Orientation and alignment from one-photon absorption: reading a level from its fluorescence

A laser excites one rotational line of a model diatomic molecule in a process gas. From two polarisations of the fluorescence you will infer the branch of the pumped line, the angular momentum J of the upper level, and the strength of collisional depolarisation. At each "Predict", answer before reading on.

Premises and data

The absorption is a weak electric dipole transition from an isotropic level Ji to a level of integer J ≥ 1. Angular momenta are in units of ħ, M is the projection on z, and X = J(J+1). The branches R, Q and P mean J = Ji+1, Ji and Ji−1.

The model has no nuclear spin, no static field and no reabsorption. The upper level is lost at a rate Γ that is independent of M. Collisions at a rate γ spread its population evenly over M without changing J. The detected fluorescence is a Q line, ending on a level with the same J.

Two steady-state runs are made with the same Γ and γ.

Run 1. The pump is linearly polarised along z, so its photons have projection q = 0. Fluorescence is viewed at right angles to z, polarised parallel or perpendicular to z, giving

r = (I∥ − I⊥)/(I∥ + 2I⊥) = 0.300 ± 0.002.

Run 2. The pump travels along z, circularly polarised with q = +1. Fluorescence photons emitted along z with projections +1 and −1 give

C = (I₊ − I₋)/(I₊ + I₋) = 2.97 × 10⁻⁴ ± 4 × 10⁻⁶.

These values were made for the exercise and are rounded as data are. The uncertainties are independent standard errors.

Step 1. What one photon creates

Predict: the level can carry multipoles of every non-negative integer rank K below (2J+1). Which can the pump produce?

Each pump is symmetric about z, so the excited density matrix is diagonal in M. By the Wigner–Eckart theorem the freshly excited populations are

n(M) = 3 Σ (J 1 Ji; −M q Mi)²,

summed over the lower projection Mi. Round brackets with a semicolon are 3j symbols, and the factor 3 makes the populations add to one. Define the state multipoles by a sum over M,

ρ(K) = √(2·K+1) Σ (−1)^(J−M) (J J K; M −M 0) n(M).

The same definition applied to a photon, with spin 1 and projection q, gives the photon tensor

E(K) = √(2·K+1) (−1)^(1−q) (1 1 K; q −q 0),

so that E(0) = 1/√3, E(1) = q/√2 and E(2) = (3q² − 2)/√6.

Inserting n(M) into ρ(K) leaves three 3j symbols summed over M and Mi. The recoupling identity contracts them into one 3j symbol and one 6j symbol, written in curly brackets:

ρ(K) = 3 (−1)^(Ji+J+K+1) {1 1 K; J J Ji} E(K).

The triangle rule on (1, 1, K) allows no rank above the second, however large J is. The 6j symbol does not contain q. Hence linear light creates no rank 1, and the ρ(2) of circular light is half that of linear light and opposite in sign.

Step 2. Orientation and alignment

Define the orientation O = ⟨M⟩/√X and the alignment A = ⟨3M² − X⟩/X. The explicit 3j symbols relate them to the multipoles:

ρ(1) = √[3/(2J+1)] O,
ρ(2) = √[5X/((2J+1)(4X−3))] A.

Predict: which branch gives a positive alignment with linear light?

For q = 0 the populations n(M) are proportional to J² − M² for R, to M² for Q, and to (J+1)² − M² for P. The Q branch favours large |M|, and the other two favour small |M|.

The unweighted means of M² and M⁴ over the (2J+1) sublevels are X/3 and (X/3)(3X−1)/5. For Q their ratio gives ⟨M²⟩ = (3X−1)/5. Treating the other branches alike gives the alignment A₀ created by linear light:

R: A₀ = −(2J+3)/(5J),
Q: A₀ = (2J−1)(2J+3)/(5J(J+1)) = 4/5 − 3/(5X),
P: A₀ = −(2J−1)/(5(J+1)).

For large J these tend to −2/5, 4/5 and −2/5.

For q = +1 the alignment is −A₀/2, and the same averaging gives

R: n(M) ∝ (J+M)(J+M−1), ⟨M⟩ = (J+1)/2,
Q: n(M) ∝ (J+M)(J−M+1), ⟨M⟩ = 1/2,
P: n(M) ∝ (J−M+1)(J−M+2), ⟨M⟩ = −J/2.

On a Q line the alignment therefore saturates as J grows, while the orientation O = 1/(2√X) keeps falling.

Of the three alignment curves only that of the Q branch lies above zero, and it levels off at 4/5, while those of R and P approach −2/5 from opposite sides. The plot shows A₀ for linear light and the Q-branch orientation O for q = +1, both before any collision, with J drawn as a continuous variable. At large J, where the alignments hardly change, O still falls roughly as 1/(2J).

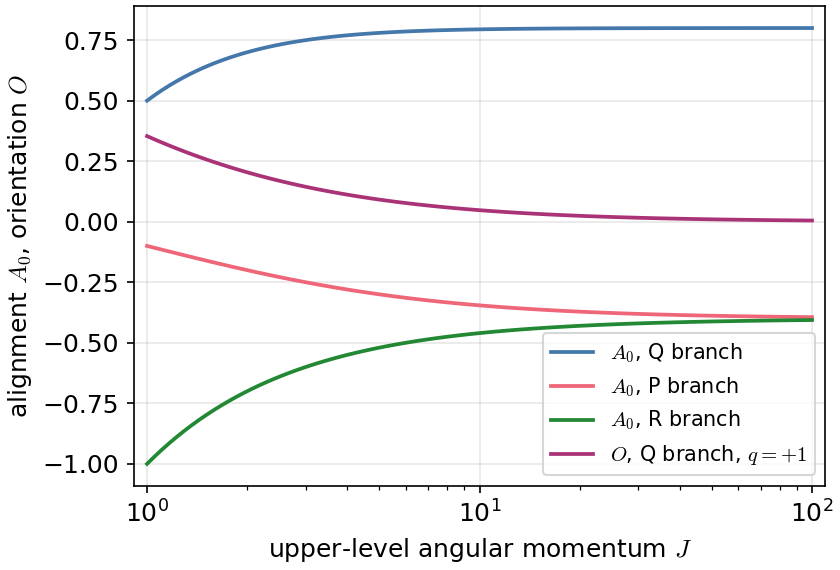

Step 3. From populations to signals

Predict: what do the collisions do to O and A?

Let N(M) be the normalised steady-state populations. Pumping replaces the loss Γ, so the balance for each sublevel is

Γ n(M) + γ/(2J+1) = (Γ + γ) N(M).

Thus N(M) = g n(M) + (1−g)/(2J+1), with g = Γ/(Γ + γ). The uniform part has neither orientation nor alignment, so both are multiplied by g. From here on, averages are taken with N(M).

Emission on a Q line involves the same squared 3j symbols as absorption. The relative weights for a photon of projection 0 or ±1 are

w₀ = M², w₊ = (X − M² + M)/2, w₋ = (X − M² − M)/2,

and their sum is X.

In run 1, I∥ ∝ ⟨w₀⟩ and I⊥ ∝ ⟨w₊ + w₋⟩/2. Therefore

r = ⟨3M² − X⟩/(2X) = gA₀/2.

In run 2, I₊ ∝ ⟨w₊⟩ and I₋ ∝ ⟨w₋⟩. The alignment is now −gA₀/2 = −r, so ⟨M²⟩ = X(1−r)/3 and

C = ⟨M⟩/(X − ⟨M²⟩) = 3⟨M⟩/(X(2+r)).

Step 4. Invert the data

Predict: what does the sign of r settle?

Since g > 0 and the measured r is positive, A₀ is positive. The pumped line belongs to the Q branch. Circular light then gives ⟨M⟩ = g/2, and

r = g(4X−3)/(10X),
C = 3g/(2X(2+r)).

Predict: could you set g = 1 and read J from r alone?

That would give X = 3/(4 − 10r), or J = 1.30. It would also require C = 0.217, which is 730 times the measured value. The circular signal thus excludes a collision-free level.

Instead, eliminate g between the two equations and use 4X − 3 = (2J+1)² − 4. With the abbreviation S for this quantity,

S = 15r/(C(2+r)),
J = [√(S+4) − 1]/2.

The data give S = 6590 and J = 40.09.

Step 5. Carry the errors through

Predict: which measurement contributes more to the error of J?

To first order, (2J+1)² = S + 4 gives δS = 4(2J+1) δJ. The logarithmic derivative of S then yields

δJ = L [2δr/(r(2+r)) − δC/C],

where L = S/(4(2J+1)) = 20.3.

The error of r contributes 0.12 to the error of J, and that of C contributes more, 0.27. Independent errors add in quadrature, so

J = 40.09 ± 0.30.

The nearest integer, J = 40, lies 0.32 standard errors away. Its lower and upper neighbours lie 3.7 and 3.0 standard errors away. We adopt J = Ji = 40, for which linear light creates A₀ = 0.7996 and circular light creates O = 0.0123.

With J fixed, run 1 gives

g = 2r/A₀ = 0.750 ± 0.005.

The rate ratio is γ/Γ = A₀/(2r) − 1. Its error follows from δ(γ/Γ) = −A₀ δr/(2r²):

γ/Γ = 0.333 ± 0.009.

Both signals contain the rates through g, so the data determine this ratio and leave the common scale of Γ and γ open.

Step 6. A systematic error

Predict: if the circular analyser adds a small offset to C, which result suffers?

At fixed r, C = 15r/((2+r)(2J−1)(2J+3)). An offset of +1.5 × 10⁻⁵, or 5.2 percent of the reading, therefore lowers the inferred J by one unit from the adopted value. Because A₀ has nearly saturated, that wrong assignment would shift γ/Γ by 3.1 × 10⁻⁵, less than a hundredth of its standard error. The offset can spoil the rotational assignment, which rests on the orientation, while the collision ratio, which rests on the alignment, stays within its error.